# Margin comments on the electron g factor of a quantum dot

**Beside the bulk formula.** The Roth–Lax–Zwerdling result for a conduction electron at the band edge is

$$g^*=2-\frac{2E_P\Delta}{3E_g(E_g+\Delta)} .$$

Here $E_g$ is the gap, $\Delta$ the spin-orbit splitting of the valence band and $E_P=2m_0P^2/\hbar^2$ the Kane energy, with $P$ the coupling of the s-like conduction state to the p-like valence states. The electron has charge $-e$, the Zeeman energy is $\tfrac12 g\mu_B\,\boldsymbol\sigma\cdot\mathbf B$ with $\mu_B=e\hbar/2m_0$, and the free-spin value is taken as 2. Energies count from the conduction edge.

The model for an In$_{0.53}$Ga$_{0.47}$As dot in InP is a sphere of radius $R$ with uniform $E_g$, $\Delta$ and $P$. The conduction envelope vanishes at the InP interface. Remote bands and the free-electron kinetic term are dropped, and $B$ is kept to first order.

**Beside "eliminate the valence band".** For a state at energy $E$ put $u=E_g+E$ and $v=u+\Delta$. With orbital indices $i,j$ and $\mathbf k=(\mathbf p+e\mathbf A)/\hbar$, the valence states add $P^2k_iG_{ij}k_j$ to the conduction equation, where

$$G_{ij}=\frac13\left(\frac2u+\frac1v\right)\delta_{ij}-\frac i3\left(\frac1u-\frac1v\right)\varepsilon_{ijl}\sigma_l .$$

The first part gives kinetic energy. The second would vanish if the components of $\mathbf k$ commuted, but $\mathbf k\times\mathbf k=-ie\mathbf B/\hbar$. It therefore leaves

$$-\frac{P^2e}{3\hbar}\,\frac{\Delta}{uv}\,\boldsymbol\sigma\cdot\mathbf B=-\frac{\mu_BE_P\Delta}{3uv}\,\boldsymbol\sigma\cdot\mathbf B ,$$

which is a contribution $-2E_P\Delta/(3uv)$ to $g$. At $E=0$ this is the bulk formula.

**Beside "replace $E_g$ by $E_g+E$".** The replacement is right for the coefficient just found. It is not yet the g factor of the dot, because that coefficient stands in an equation whose other terms also depend on $E$.

In the s-like ground state $\langle k_ik_j\rangle=\kappa^2\delta_{ij}/3$ with $\kappa=\pi/R$, and the orbital term linear in $B$ vanishes with $L_z$. Put $K=P^2\kappa^2/3$. At zero field

$$E=K\left(\frac2u+\frac1v\right).$$

A small Zeeman term shifts $E$, and the right-hand side shifts with it. Collecting the shifts on the left multiplies them by $1+w$, where

$$w=K\left(\frac2{u^2}+\frac1{v^2}\right)$$

is the valence weight divided by the conduction weight. The free spin also acts in the valence components. Their contribution, from the orbital trace of $G\sigma_zG$, is

$$s=\frac K9\left(\frac{10}{u^2}+\frac{16}{uv}+\frac1{v^2}\right).$$

Hence

$$g(E)=\frac{2(1+s)-2E_P\Delta/(3uv)}{1+w}.$$

Since $K$ is proportional to $E$ at small $E$, the weight $w$ changes $g$ at first order in $E$, as the shifted denominators do. A first-order treatment needs both.

**Beside "moves toward 2".** Eliminate $K$ and write $\delta=2-g$:

$$\delta(E)=\frac{\tfrac23E_P\Delta(3u+2\Delta)+\tfrac{16}9E\Delta^2}{uv(3u+2\Delta)+E(u^2+2v^2)} .$$

This form is the one to invert.

## The inverse problem

**The readings.** These values are made for the exercise and rounded as data are. The uncertainties are independent standard errors, and the signs of the g factors are taken as determined.

| Quantity | Reading | Standard error |
|---|---|---|
| alloy gap $E_g$ (eV) | 0.80 | 0.01 |
| alloy splitting $\Delta$ (eV) | 0.35 | 0.01 |
| g factor, thick layer, $g_b$ | −4.34 | 0.05 |
| g factor, dot, $g_d$ | −2.71 | 0.05 |

Find $E_P$, the confinement energy $E$ and the radius $R$.

**Step 1: the Kane energy.** The thick layer is treated as bulk, $E=0$. With $\delta_b=2-g_b$,

$$E_P=\frac{3\,\delta_bE_g(E_g+\Delta)}{2\Delta},$$

which gives $E_P=$ 25.0 eV.

**Step 2: the confinement energy.** With $\delta_d=2-g_d$, the dot reading requires $F=0$, where

$$F=\delta_d\left[uv(3u+2\Delta)+E(u^2+2v^2)\right]-\delta_bE_g(E_g+\Delta)(3u+2\Delta)-\tfrac{16}9E\Delta^2 .$$

The bracket is a cubic in $E$ with positive coefficients, and the remaining terms are linear. So $F$ is convex for $E>0$. It is negative at $E=0$ because $\delta_d<\delta_b$, and it grows without bound, so there is exactly one positive root:

$$E=\ 99.7\ \text{meV}.$$

At this root $F$ crosses zero upward, so $\partial F/\partial E>0$. Also $\partial F/\partial\delta_d>0$. Thus $E$ rises as $\delta_d$ falls: at fixed alloy parameters, stronger confinement goes with a g factor closer to 2.

**Step 3: the radius.** Inserting $K=\hbar^2E_P\pi^2/(6m_0R^2)$ in the zero-field equation gives

$$R=\pi\hbar\sqrt{\frac{E_P}{6m_0E}\left(\frac2u+\frac1v\right)},$$

or $R=$ 9.75 nm.

**Beside the shortcut.** If the replacement is used without the weights, $\delta_d\,uv=\delta_bE_g(E_g+\Delta)$, and the same readings give

$$E_{\rm short}=-E_g-\frac\Delta2+\sqrt{\frac{\Delta^2}4+\frac{\delta_b}{\delta_d}E_g(E_g+\Delta)} .$$

This is 152 meV. The shortcut assigns to the denominators the part of the shift that belongs to the valence weight, and so it overstates the confinement energy.

The g factor is plotted against the confinement energy, with and without the weights, for $E_g=$ 0.80 eV, $\Delta=$ 0.35 eV and $E_P=$ 25.0 eV. Both curves start at the thick-layer value $g_b$, but the one with the weights rises faster and so meets the dot reading $g_d$ at the lower energy.

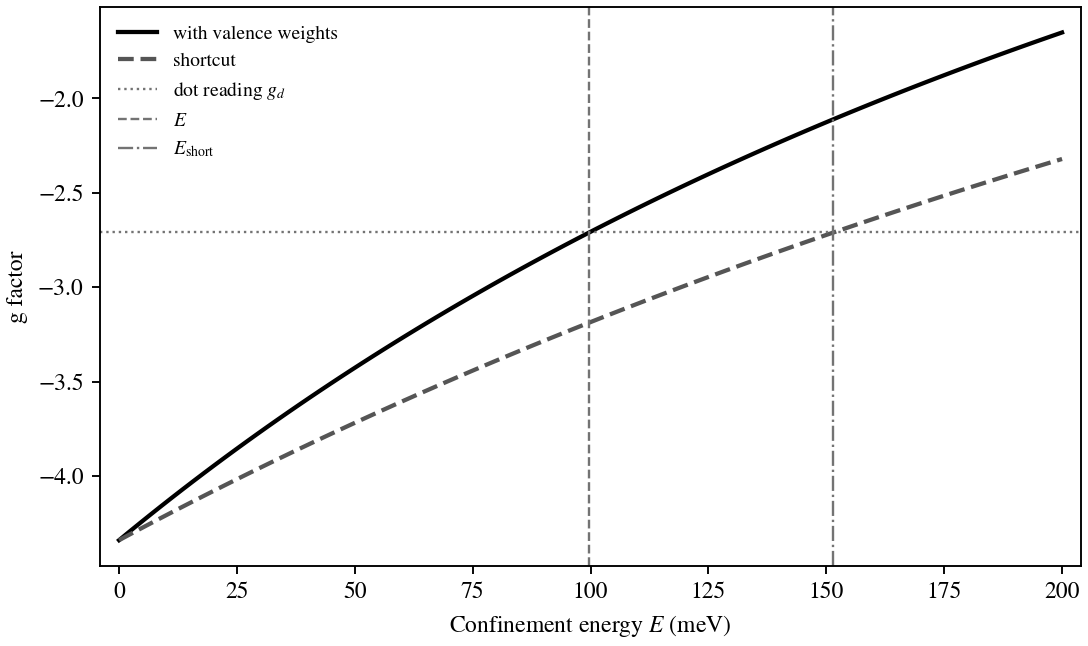

## How the errors carry through

**Beside "propagate the errors".** Let $x_i$ run over $E_g,\Delta,\delta_b,\delta_d$, with standard errors $\sigma_i$. The errors of $\delta_b$ and $\delta_d$ equal those of $g_b$ and $g_d$. Keeping $F=0$ while one reading changes gives

$$\frac{dE}{dx_i}=-\frac{\partial F/\partial x_i}{\partial F/\partial E}.$$

For the Kane energy, the logarithm of its formula gives

$$\frac{dE_P}{E_P}=\frac{d\delta_b}{\delta_b}+\left(\frac1{E_g}+\frac1{E_g+\Delta}\right)dE_g+\left(\frac1{E_g+\Delta}-\frac1\Delta\right)d\Delta .$$

The radius depends on the readings directly and through $E$. With $E_P$ written in terms of the readings,

$$\frac{dR}{dx_i}=\frac{\partial R}{\partial x_i}+\frac{\partial R}{\partial E}\frac{dE}{dx_i}.$$

Raising each reading by one standard error then changes the results, to first order, by these amounts:

| Raised reading | $E_P$ (eV) | $E$ (meV) | $R$ (nm) |
|---|---|---|---|
| $E_g$ | 0.530 | 1.11 | −0.00670 |
| $\Delta$ | −0.497 | 0.311 | −0.124 |
| $\delta_b$ | 0.197 | 2.88 | −0.117 |
| $\delta_d$ | 0 | −3.88 | 0.209 |

Independent errors add in squares down each column:

- $E_P=$ 25.0 ± 0.75 eV
- $E=$ 99.7 ± 5.0 meV
- $R=$ 9.75 ± 0.27 nm

**Beside "quote the uncertainties".** The three results share readings, so their errors are not independent. The covariance of two results is the sum of the products of their entries, row by row. For $E_P$ and $E$ the correlation coefficient is 0.27. A quantity computed from both must include this covariance.

The shortcut's confinement energy lies more than three standard errors above $E$. Within this model, leaving out the valence weight therefore biases the inferred energy by more than three of its standard errors. The readings alone cannot test the weight, since both formulas fit them exactly, each with its own confinement energy.